# Which change moves the zinc uptake, and by how much?

An alumina cycle has left hydroxyl sites in the polar domain of a block copolymer film. Diethylzinc now diffuses in from the surface and reacts there. What happens to the bound zinc per area, $M$, if one parameter changes?

## The model

Take a semi-infinite, uniform domain with depth $x$. Each reaction consumes one site and binds one zinc atom; $M$ leaves out dissolved, unreacted diethylzinc. With precursor concentration $C$, free-site density $P$, diffusivity $D$ and rate constant $k$,

$$D\,\partial_x^2 C = kCP,\qquad \partial_t P=-kCP .$$

The first equation is the quasi-steady premise. Initially $P=P_0$; at the surface $C=C_s$ is constant, and deep inside $C\to0$.

**Pause.** Which quantity turns this pair into one equation?

The local exposure $\varphi=\int_0^t C\,dt'$. It gives $P=P_0e^{-k\varphi}$, and integrating the diffusion equation over time gives

$$D\,\varphi_{xx}=P_0-P=P_0\left(1-e^{-k\varphi}\right).$$

Multiply by $\varphi_x$ and integrate from the deep interior, where $\varphi$ and $\varphi_x$ vanish:

$$\tfrac12 D\varphi_x^2=P_0\left[\varphi-\frac{1-e^{-k\varphi}}{k}\right].$$

Since $M=\int_0^\infty(P_0-P)\,dx=-D\varphi_x(0,t)$ and $\varphi(0,t)=C_st$,

$$\boxed{M=\sqrt{2DP_0\left[C_st-\frac{1-e^{-kC_st}}{k}\right]}}$$

For $kC_st\ll1$ this becomes $M\approx C_st\sqrt{kDP_0}$; for $kC_st\gg1$ it becomes $M\approx\sqrt{2DP_0C_st}$.

## Predict first

**1. Double $k$.** Does $M$ double?

Early on, the precursor reaches a depth $\lambda=\sqrt{D/(kP_0)}$. Reaction per site doubles, but $\lambda$ shrinks by $\sqrt2$, so $M$ rises by $\sqrt2$. Late, diffusion through the consumed layer sets the pace, and the factor tends to 1.

**2. Double $C_s$.** Is the gain the same at both ends?

Early uptake doubles. Late, the stronger supply also has to cross a thicker consumed layer, so the factor tends to $\sqrt2$.

**3. Halve $P_0$.** Does $M$ halve?

No. With fewer sites to consume it, the precursor goes deeper. $M$ falls by $1/\sqrt2$ at every time, while the equivalent filled depth $M/P_0$ grows by $\sqrt2$.

## Now calculate

Use a model domain with assumed values $D=$ 10⁻¹¹ cm²/s, $k=$ 2 × 10⁻²¹ cm³/s, $P_0=$ 10²¹ cm⁻³ and $C_s=$ 10¹⁹ cm⁻³. Compare exposures of 10 s and 1000 s, for which $kC_st$ is 0.200 and 20. The unchanged uptakes are 4.33 × 10¹⁴ cm⁻² and 1.38 × 10¹⁶ cm⁻².

| Single change | Factor in $M$, short exposure | Factor in $M$, long exposure |
|---|---:|---:|
| $k$ doubled | 1.37 | 1.01 |
| $C_s$ doubled | 1.94 | 1.43 |
| $P_0$ halved | 0.707 | 0.707 |

The signs agree with the predictions. The factors for $k$ and $C_s$ lie between their early and late limits.

With longer exposure, the factor for doubled $C_s$ falls from near 2 towards $\sqrt2$ and that for doubled $k$ from near $\sqrt2$ towards 1, while the factor for halved $P_0$ stays constant. The curves show each single change against exposure time, relative to the unchanged domain with $D=$ 10⁻¹¹ cm²/s, $k=$ 2 × 10⁻²¹ cm³/s, $P_0=$ 10²¹ cm⁻³ and $C_s=$ 10¹⁹ cm⁻³.

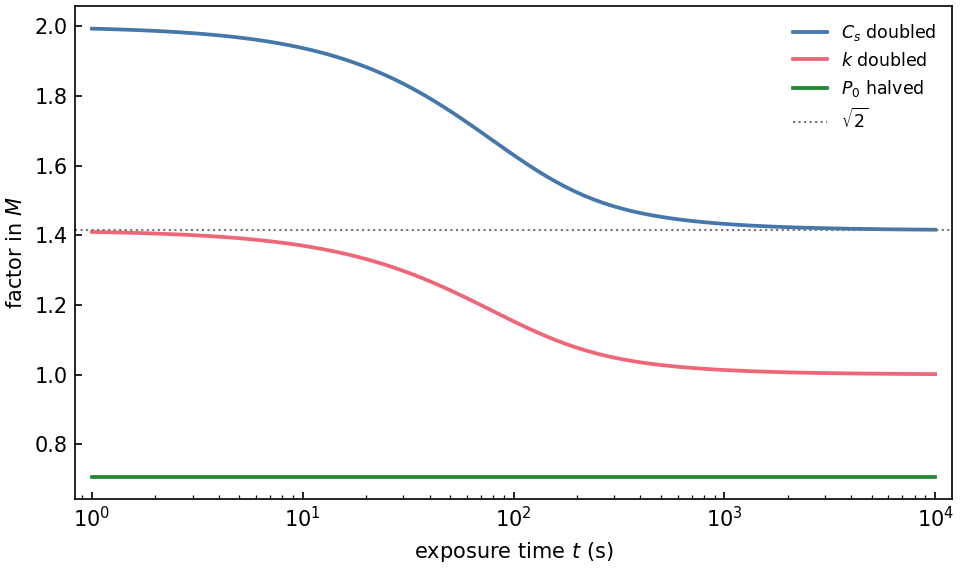

**One last prediction.** $C_s$ is halved. What exposure time restores $M$?

Twice the time: $C_s$ and $t$ enter only as the product $C_st$, and $M$ increases strictly with that product.